# Debye-Waller loss of a multilayer Bragg peak: a four-interface model

Interface position errors of rms size $\sigma$ reduce the specular Bragg reflection of order $m$ from $R_0$ to

$$R=R_0\exp\!\left[-\left(\frac{2\pi m\sigma}{d}\right)^2\right],$$

where $d$ is the period. Two periods, hence four interfaces, suffice to derive this law in closed form. The model also shows which average the law describes.

## The model

Two Mo layers lie in Si. Each Mo layer and the Si layer between them have thickness $d/2$. The four interfaces have mean depths

$$z_j=\frac{jd}{2},\qquad j=0,1,2,3 .$$

The premises are:

- Reflection is weak: each wave is reflected once, and the incident wave has the same strength at every interface.
- Absorption and the reflection from the outer Si surface are left out.
- Phases are calculated with refractive index 1, so the angle of incidence $\theta$, measured from the normal, is the same in all layers.
- The Fresnel amplitude changes sign when the two media are exchanged. The interface amplitudes are therefore $+\rho,-\rho,+\rho,-\rho$, with $\rho$ real and positive.

The time factor is $e^{-i\omega t}$ and depth is positive into the mirror. A wave reflected at depth $z$ then carries the phase factor $e^{iqz}$, with

$$q=\frac{4\pi\cos\theta}{\lambda}.$$

The Bragg condition $2d\cos\theta=m\lambda$ is equivalent to $q=2\pi m/d$.

For first order at 13.5 nm and an angle of 6 degrees, it gives $d=$ 6.79 nm. The interface amplitude is assumed to be $\rho=$ 0.01. The numbers below belong to this model.

## The smooth stack

With $x=qd/2$, the reflected amplitude is

$$r=\rho\left(1-e^{ix}+e^{2ix}-e^{3ix}\right).$$

Multiplication by the complex conjugate gives

$$|r|^2=\rho^2 G(x),\qquad G(x)=4-6\cos x+4\cos 2x-2\cos 3x .$$

In first order $x=\pi$, and all four contributions have the same phase. Hence

$$R_0=16\rho^2,$$

which is 0.00160 here. The triangle inequality gives $|r|\le4\rho$, so this is the largest reflectance the smooth four-interface model can have.

The same value follows for every odd $m$. For even $m$ the four terms cancel, because the two layers of a period are equally thick. The ratio $R/R_0$ is therefore used for odd orders of this stack.

## Adding position errors

Divide the illuminated area into $M$ patches of equal size. In patch $p$, interface $j$ lies at $z_j+u_{jp}$. The errors $u_{jp}$ are independent Gaussian variables with mean zero and standard deviation $\sigma$. Each patch reflects locally like a flat stack, and the phase formula is used for all values of $u_{jp}$.

The specular amplitude is the lateral average of the reflected field. At an odd Bragg order it is

$$r_M=\frac{\rho}{M}\sum_{p=1}^{M}\sum_{j=0}^{3}e^{iqu_{jp}},$$

apart from a common phase factor of modulus one.

**Step 1: average one phase factor.** Completing the square in the Gaussian integral gives

$$\left\langle e^{iqu}\right\rangle=\int_{-\infty}^{\infty}\frac{e^{-u^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,e^{iqu}\,du=e^{-q^2\sigma^2/2}.$$

The mean amplitude is thus $4\rho\,e^{-q^2\sigma^2/2}$.

**Step 2: average the intensity.** The squared modulus of $r_M$ contains $(4M)^2$ products of phase factors. In $4M$ of them a factor meets its own conjugate, and the product is 1. The other $4M(4M-1)$ products join independent errors, and each has the mean

$$D=\left|\left\langle e^{iqu}\right\rangle\right|^2=e^{-q^2\sigma^2}.$$

Therefore

$$\left\langle |r_M|^2\right\rangle=\frac{\rho^2}{M^2}\left[4M+4M(4M-1)D\right]
=16\rho^2D+\frac{4\rho^2(1-D)}{M}.$$

Division by $R_0$ gives the closed result

$$\frac{\langle |r_M|^2\rangle}{R_0}=D+\frac{1-D}{4M}.$$

**Step 3: take many patches.** The second term is the variance of the amplitude divided by $R_0$. It vanishes as $M\to\infty$, and the specular reflectance tends to

$$R=R_0D=R_0e^{-q^2\sigma^2}.$$

Inserting $q=2\pi m/d$ gives the Debye-Waller law stated at the start. The exponent has no factor $1/2$, because the reflectance is the square of the mean amplitude.

## Numbers for the model mirror

The table uses assumed values of $\sigma$. The third-order column keeps $d$ and $\theta$ fixed and uses the wavelength $\lambda/3$. Its exponent is nine times the first-order exponent.

| $\sigma$ (nm) | $R/R_0$, first order | Specular loss $1-R/R_0$, first order | $R/R_0$, third order |
|---:|---:|---:|---:|
| 0.200 | 0.966 | 0.0337 | 0.735 |
| 0.400 | 0.872 | 0.128 | 0.291 |
| 0.600 | 0.735 | 0.265 | 0.0622 |
| 0.800 | 0.578 | 0.422 | 0.00718 |

The law can be inverted to set a roughness limit. If the specular reflectance must keep at least a fraction $f$ of $R_0$, then

$$\sigma\le\frac{d}{2\pi m}\sqrt{-\ln f}.$$

For $f=$ 0.9 and first order, the limit is 0.351 nm.

## Lateral roughness and uniform layer errors

The number of patches distinguishes two cases. Take an assumed error of $\sigma=$ 0.4 nm in first order.

- **Many patches.** The errors vary across the illuminated area. The specular ratio is $D=$ 0.872.
- **One patch.** Each interface is displaced uniformly over the whole area. The mean over many such mirrors is $D+(1-D)/4=$ 0.904.

With 100 patches the mean ratio is 0.872. The Debye-Waller law is the limit of many independent patches. The mean reflectance of laterally uniform mirrors contains the additional variance term.

The mean ratio $\langle |r_M|^2\rangle/R_0$ is plotted against $\sigma$ for one patch, four patches and the limit of many patches, in first order with the period fixed at $d=$ 6.79 nm. The curves start together at 1 and separate as $\sigma$ grows. The Debye-Waller curve falls towards zero, whereas the one-patch curve levels off towards 1/4.

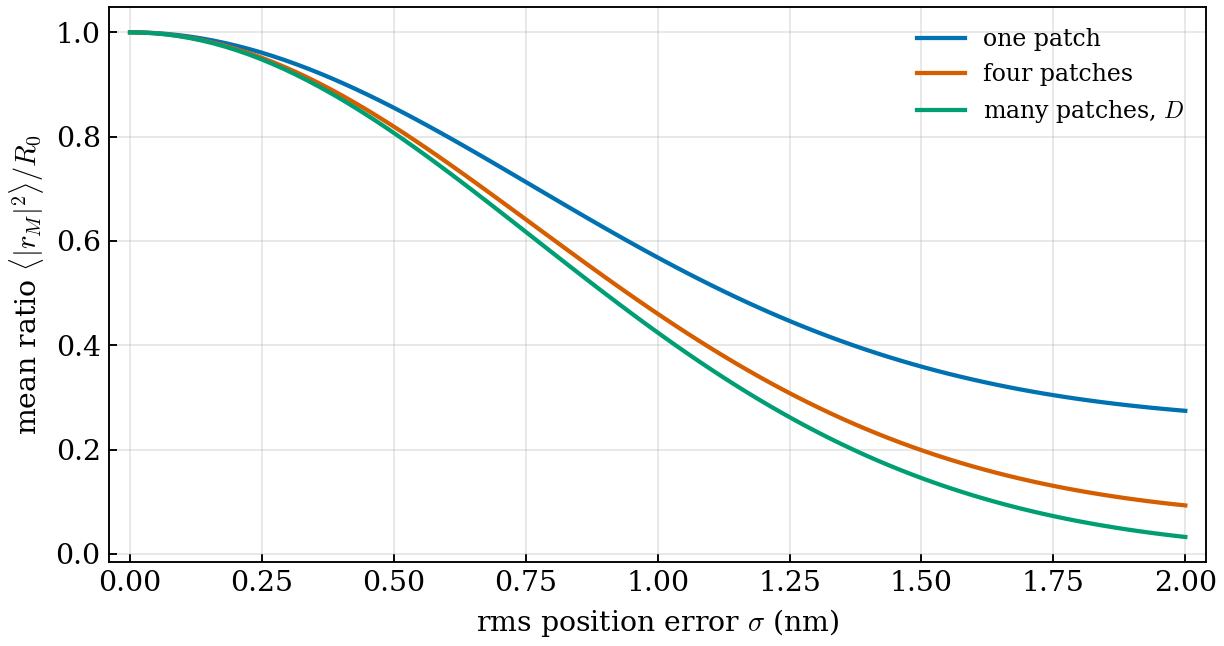

The one-patch expression also gives the total reflected intensity of a mirror with many patches. By Parseval's theorem, the lateral mean of the local $|r|^2$ equals the sum of the squared lateral Fourier components of the reflected field. The zero-frequency component is the specular part. The rest is diffuse:

$$R_{\mathrm{diff}}=4\rho^2(1-D)=\frac{R_0-R}{4}.$$

One quarter of the specular loss thus reappears as diffuse reflection in this model. The other three quarters are missing from the reflected field.

## Comparison with the general statement

Now let a stack have $J$ interfaces with arbitrary amplitudes $r_j$ and mean depths $z_j$. All position errors have the same $\sigma$. The mean amplitude is

$$\langle r\rangle=\sum_{j=1}^{J}r_je^{iqz_j}\left\langle e^{iqu_j}\right\rangle
=e^{-q^2\sigma^2/2}\sum_{j=1}^{J}r_je^{iqz_j}.$$

The Gaussian factor leaves the sum, whatever the number of periods or the layer thickness ratio. Squaring gives $R=R_0e^{-q^2\sigma^2}$ for every order with $R_0\ne0$. The four-interface model and the general weak-reflection stack therefore have the same specular ratio.

The number of interfaces enters through the variance. For independent errors,

$$\left\langle |r_M|^2\right\rangle=D\left|\sum_j r_je^{iqz_j}\right|^2+\frac{1-D}{M}\sum_j|r_j|^2 .$$

For $N$ periods with equally thick layers and an odd order, the first sum has squared modulus $4N^2\rho^2$ and the second sum is $2N\rho^2$. The ratio to $R_0$ becomes

$$D+\frac{1-D}{2NM},$$

which reduces to the earlier result for $N=2$.

Independence between the interfaces of one patch is not needed for the mean amplitude. If all interfaces in a patch share the same error, the specular ratio for many patches is again $D$. Each patch then has local reflectance $R_0$, so the whole specular loss becomes diffuse reflection.

## Bragg position and peak maximum

The ratio $D$ compares rough and smooth stacks at the same $q=2\pi m/d$. The maximum of the rough curve is slightly displaced, because the factor $e^{-q^2\sigma^2}$ itself depends on $q$.

Let $\rho$ be independent of $q$ and write $x=\pi+\delta$. Near first order, $G=16-20\delta^2+\dots$, and the logarithm of the specular reflectance is

$$\ln R=\text{constant}-\frac{5}{4}\delta^2-\frac{4\sigma^2}{d^2}(\pi+\delta)^2+\dots$$

Setting its derivative to zero gives, to lowest order in $\sigma/d$,

$$\delta=-\frac{16\pi}{5}\frac{\sigma^2}{d^2}.$$

At this point $\ln R$ exceeds its value at $x=\pi$ by

$$\frac{64\pi^2}{5}\frac{\sigma^4}{d^4}.$$

The change in peak height is of fourth order in $\sigma/d$, while the Debye-Waller exponent is of second order. For $\sigma=$ 0.4 nm, a numerical search for the maximum at fixed $d$ and $\theta$ gives a wavelength 1.11 % longer than the Bragg wavelength. The maximum is 0.151 % higher than the rough-stack value at the Bragg position.

## Two exercises

**1. Thickness errors instead of position errors.** The top interface is fixed. The three layer thicknesses have independent Gaussian errors of rms size $\tau$, which vary over many patches. Find the first-order specular ratio.

*Solution.* The error of interface $j$ is the sum of $j$ thickness errors, so its variance is $j\tau^2$. With $g=e^{-q^2\tau^2/2}$, the mean phase factor is $g^j$, and

$$\frac{R}{R_0}=\left(\frac{1+g+g^2+g^3}{4}\right)^2 .$$

For $\tau=$ 0.4 nm this is 0.819, below the value 0.872 for independent position errors of the same rms size. The quantity $\sigma$ in the Debye-Waller law is therefore a position error and must not be replaced by a thickness error.

**2. Two kinds of interface.** Interfaces with even $j$ have rms error $\sigma_a$, and those with odd $j$ have $\sigma_b$. Find the first-order specular ratio for many patches.

*Solution.* Two interfaces of each kind contribute in phase, so

$$\frac{R}{R_0}=\left(\frac{e^{-q^2\sigma_a^2/2}+e^{-q^2\sigma_b^2/2}}{2}\right)^2 .$$

For assumed errors of 0.3 nm and 0.5 nm, the ratio is 0.865. A single $\sigma$ with $\sigma^2=(\sigma_a^2+\sigma_b^2)/2$ gives 0.8644. The inequality between arithmetic and geometric means shows that this second value is a lower bound, reached when $\sigma_a=\sigma_b$.